# Appendix: Rigid-band filling and Hume-Rothery electron concentrations

**Conventions.** A random alloy contains an atomic fraction $x$ of solute. The temperature is zero, and the states are not spin-polarised. The density of states $\rho(E)$ is counted per atom and for both spins. Each solute atom contributes $\Delta Z$ more band electrons than the host atom it replaces. $\Omega$ is the volume per atom, and $a$ is the edge of the cubic cell.

## Problem 1: A rigid shift from the coherent potential

Each site carries one orbital, with level $0$ on host atoms and $\delta$ on solute atoms. The hopping is the same throughout. In the coherent potential approximation the self-energy $\Sigma$ makes the average single-site scattering matrix vanish:

$$(1-x)\,\frac{-\Sigma}{1+\Sigma F}+x\,\frac{\delta-\Sigma}{1-(\delta-\Sigma)F}=0 .$$

Here $F$ is the retarded site-diagonal Green function of the effective medium. Find $\Sigma$ to second order in $\delta$, and state what the first order does to the band.

**Solution.** Multiply by both denominators. The terms linear in $\Sigma$ combine to $-\Sigma$, and those containing $F$ combine to $\Sigma(\delta-\Sigma)F$. Hence

$$\Sigma=x\delta+\Sigma(\delta-\Sigma)F .$$

Take the root that vanishes with $\delta$, at an energy where $F$ stays finite. Inserting $\Sigma=x\delta$ on the right gives

$$\Sigma=x\delta+x(1-x)\delta^2F+O(\delta^3).$$

At first order $\Sigma$ is real and independent of energy, so the density of states becomes $\rho(E-x\delta)$: the band moves without changing shape. At second order, $\operatorname{Im}F<0$ inside the band gives the states a width, and the alloy is no longer a shifted copy of the host.

If a solute atom shifts several orbitals by the same $\delta$, the first-order self-energy is the average perturbation, $x\delta$ times the unit matrix. All bands then move together. The following problems adopt this rigid shift as a premise.

## Problem 2: The Fermi level in an unchanged band

Let $\varepsilon(x)$ be the Fermi energy measured in the frame that moves with the band, with $\varepsilon(0)=0$ at the host Fermi level. In this frame the density of states is the fixed function $\rho(\varepsilon)$, continuous and positive at the Fermi level. Find the slope of $\varepsilon(x)$, and find its curvature where $\rho$ is differentiable.

**Solution.** The alloy has $x\,\Delta Z$ more electrons per atom than the host. They occupy the states between the old and new Fermi levels:

$$\int_0^{\varepsilon(x)}\rho(\varepsilon')\,d\varepsilon'=x\,\Delta Z .$$

Differentiation with respect to $x$ gives $\rho(\varepsilon)\,d\varepsilon/dx=\Delta Z$, so

$$\boxed{\frac{d\varepsilon}{dx}=\frac{\Delta Z}{\rho(\varepsilon)}}$$

A second differentiation gives

$$\frac{d^2\varepsilon}{dx^2}=-\frac{(\Delta Z)^2\,\rho'(\varepsilon)}{\rho(\varepsilon)^3}.$$

For $\Delta Z>0$ the Fermi level therefore rises at an increasing rate where the density of states falls with energy. In the fixed frame of Problem 1 the Fermi level is displaced by $x\delta+\varepsilon(x)$. The boxed slope refers to the moving frame.

## Problem 3: The sphere that touches the zone face

Electrons with an isotropic dispersion that rises with $k$ fill a sphere of radius $k_F$; free electrons are one case. Find the number of electrons per atom at which this sphere first touches the Brillouin-zone boundary of an fcc and of a bcc crystal with one atom per primitive cell.

**Solution.** Each allowed wavevector holds two electrons, so the number per atom is

$$n=2\,\Omega\,\frac{4\pi k_F^3/3}{(2\pi)^3}=\frac{\Omega k_F^3}{3\pi^2}.$$

A zone face lies on the plane that bisects a reciprocal-lattice vector $\mathbf G$, at distance $G/2$ from the origin. The first contact belongs to the shortest nonzero $\mathbf G$ and occurs at $k_F=G/2$.

*Fcc.* The vectors are $(2\pi/a)(h,k,l)$ with indices all odd or all even. The shortest are of type $(1,1,1)$, so $k_F=\pi\sqrt3/a$. With $\Omega=a^3/4$,

$$n_{\rm fcc}=\frac{a^3}{4}\,\frac{3\sqrt3\,\pi^3}{3\pi^2a^3}=\frac{\pi\sqrt3}{4}.$$

*Bcc.* The sum $h+k+l$ is even. The shortest vectors are of type $(1,1,0)$, so $k_F=\pi\sqrt2/a$. With $\Omega=a^3/2$,

$$n_{\rm bcc}=\frac{a^3}{2}\,\frac{2\sqrt2\,\pi^3}{3\pi^2a^3}=\frac{\pi\sqrt2}{3}.$$

The values are 1.36 electrons per atom for fcc and 1.48 for bcc. The lattice constant has cancelled, so a uniform expansion of the crystal leaves both unchanged.

## Problem 4: From electron concentration to composition

A model host has one electron per atom in an isotropic band. A solute atom supplies $z>1$ electrons to the same band. Find the solute fraction at first contact if the lattice type is kept.

**Solution.** The electron concentration is $n=1+x(z-1)$. Setting it equal to the contact value $n_c$ gives

$$x_c=\frac{n_c-1}{z-1}.$$

| $z$ | $x_c$, fcc | $x_c$, bcc |
|---|---|---|
| 2 | 0.360 | 0.481 |
| 3 | 0.180 | 0.240 |
| 4 | 0.120 | 0.160 |

The product $x_c(z-1)$ is the same for every solute in a given column. In this model, electron concentration thus replaces composition as the variable that fixes the contact.

## Problem 5: A d band with a few holes

Now let the host have a nearly full d band overlapped by an sp band. The d band has $h$ holes per atom, and its top lies at $\varepsilon=\Delta$. For $0\le\varepsilon\le\Delta$ take the model densities

$$\rho_d(\varepsilon)=\frac{3h}{2\Delta}\sqrt{1-\frac{\varepsilon}{\Delta}},\qquad \rho_s=\text{constant}.$$

For $\Delta Z=1$, find the equation for $\varepsilon(x)$ and the solute fraction $x_f$ at which the d band is full.

**Solution.** The prefactor is correct because $\int_0^\Delta\rho_d\,d\varepsilon=h$. Put $v=\sqrt{1-\varepsilon/\Delta}$, which runs from $1$ in the host to $0$ at the band top. The counting condition of Problem 2 becomes

$$x=h(1-v^3)+\rho_s\Delta(1-v^2).$$

At $v=0$ this yields

$$x_f=h+\rho_s\Delta .$$

The filling fraction exceeds the number of holes by $\rho_s\Delta$, the number of added electrons that enter the sp band. For $x\le x_f$ the condition can be written

$$h v^3+\rho_s\Delta\,v^2=x_f-x .$$

The left side increases with $v$, so there is one root between $0$ and $1$. It determines

$$\varepsilon=\Delta(1-v^2),\qquad \rho=\frac{3h}{2\Delta}\,v+\rho_s,$$

and the remaining d holes number $hv^3$ per atom.

## Problem 6: Filling the d band in a Pd-Ag model

Pd belongs to group 10 and Ag to group 11, so with d and sp electrons counted together $\Delta Z=1$. Apply Problem 5 with the assumed parameters $h=$ 0.36 holes per atom, $\Delta=$ 0.3 eV and $\rho_s=$ 0.3 states per eV and atom. Find the initial slope of the Fermi level, the filling fraction and the course between them.

**Solution.** At the Pd end $v=1$, and the total density of states is 2.10 per eV and atom. The boxed result gives

$$\left.\frac{d\varepsilon}{dx}\right|_{x=0}=\frac{1}{\rho(0)},$$

which equals 0.476 eV, or 4.76 meV for each atomic percent of Ag.

The d band is full at $x_f=$ 0.450. Of these added electrons per atom, 0.36 fill d holes and 0.0900 enter the sp band. Solving the cubic equation at intermediate compositions gives the following table.

| $x$ | $\varepsilon$ (meV) | $\rho$ (per eV and atom) | d holes per atom | sp electrons per atom |
|---|---|---|---|---|
| 0 | 0 | 2.10 | 0.36 | 0.36 |
| 0.1 | 49.4 | 1.95 | 0.275 | 0.375 |
| 0.2 | 103 | 1.76 | 0.191 | 0.391 |
| 0.3 | 164 | 1.51 | 0.109 | 0.409 |
| 0.4 | 240 | 1.10 | 0.0321 | 0.432 |
| 0.450 | 300 | 0.3 | 0 | 0.450 |

The last column follows from the electron count. The d band holds ten electrons per atom and pure Pd supplies ten, so the host has as many sp electrons as d holes. Alloying adds $\rho_s\varepsilon$ to this number.

At $x=$ 0.2 the initial slope alone would predict a rise of 95.2 meV. The table gives a larger rise because $\rho$ falls as the d band fills, as the curvature formula of Problem 2 requires. Between pure Pd and the filling point, the density of states at the Fermi level drops by a factor of 7.00, and the slope $d\varepsilon/dx$ grows by the same factor.

Compared with the straight line $x/\rho(0)$ set by the initial slope, the Fermi level $\varepsilon(x)$ from the cubic equation rises faster, and the gap between them widens as the d band fills. Both are plotted against the Ag fraction for $h=$ 0.36 holes per atom, $\Delta=$ 0.3 eV and $\rho_s=$ 0.3 states per eV and atom. Towards the filling point the Fermi level approaches 300 meV, whereas the straight line approaches only 214 meV.

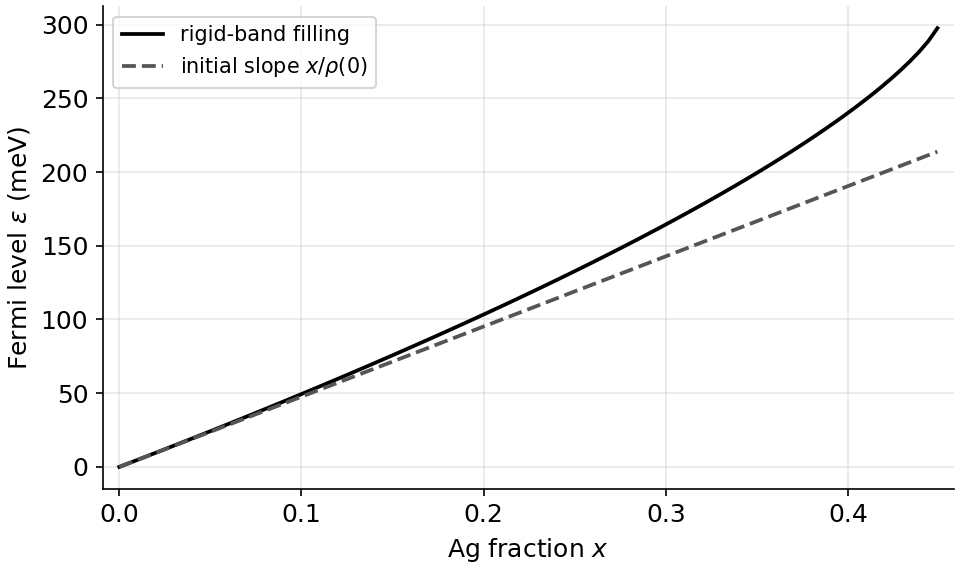

## Problem 7: Does the sp sphere touch the zone face in Pd-Ag?

Keep the model of Problem 6. Assume also that the alloy is fcc at every composition, that the sp electrons fill a sphere, and that the d band stays full for $x>x_f$. Decide whether the sphere touches the zone face.

**Solution.** The alloy has $10+x$ electrons per atom in the two bands. The number of sp electrons is therefore

$$n_s(x)=\begin{cases}h+\rho_s\,\varepsilon(x), & x\le x_f,\\[2pt] x, & x_f\le x\le1.\end{cases}$$

The two branches meet at $n_s=x_f$, and $n_s$ increases with $x$ on both. Its largest value is $1$, reached in pure Ag. This lies below $n_{\rm fcc}=\pi\sqrt3/4$, so the sphere does not touch the face at any Ag fraction.

Since $n\propto k_F^3$ at fixed $\Omega$, the radius relative to the distance of the nearest face is

$$\frac{k_F}{G/2}=\left(\frac{n_s}{n_{\rm fcc}}\right)^{1/3}.$$

This ratio is 0.642 in the Pd host, 0.692 when the d band has just filled, and 0.903 in pure Ag. To reach contact from the Ag end, the sp band would need a further 0.360 electrons per atom. By Problem 4, in this model a solute with $z=2$ supplies them at that same atomic fraction.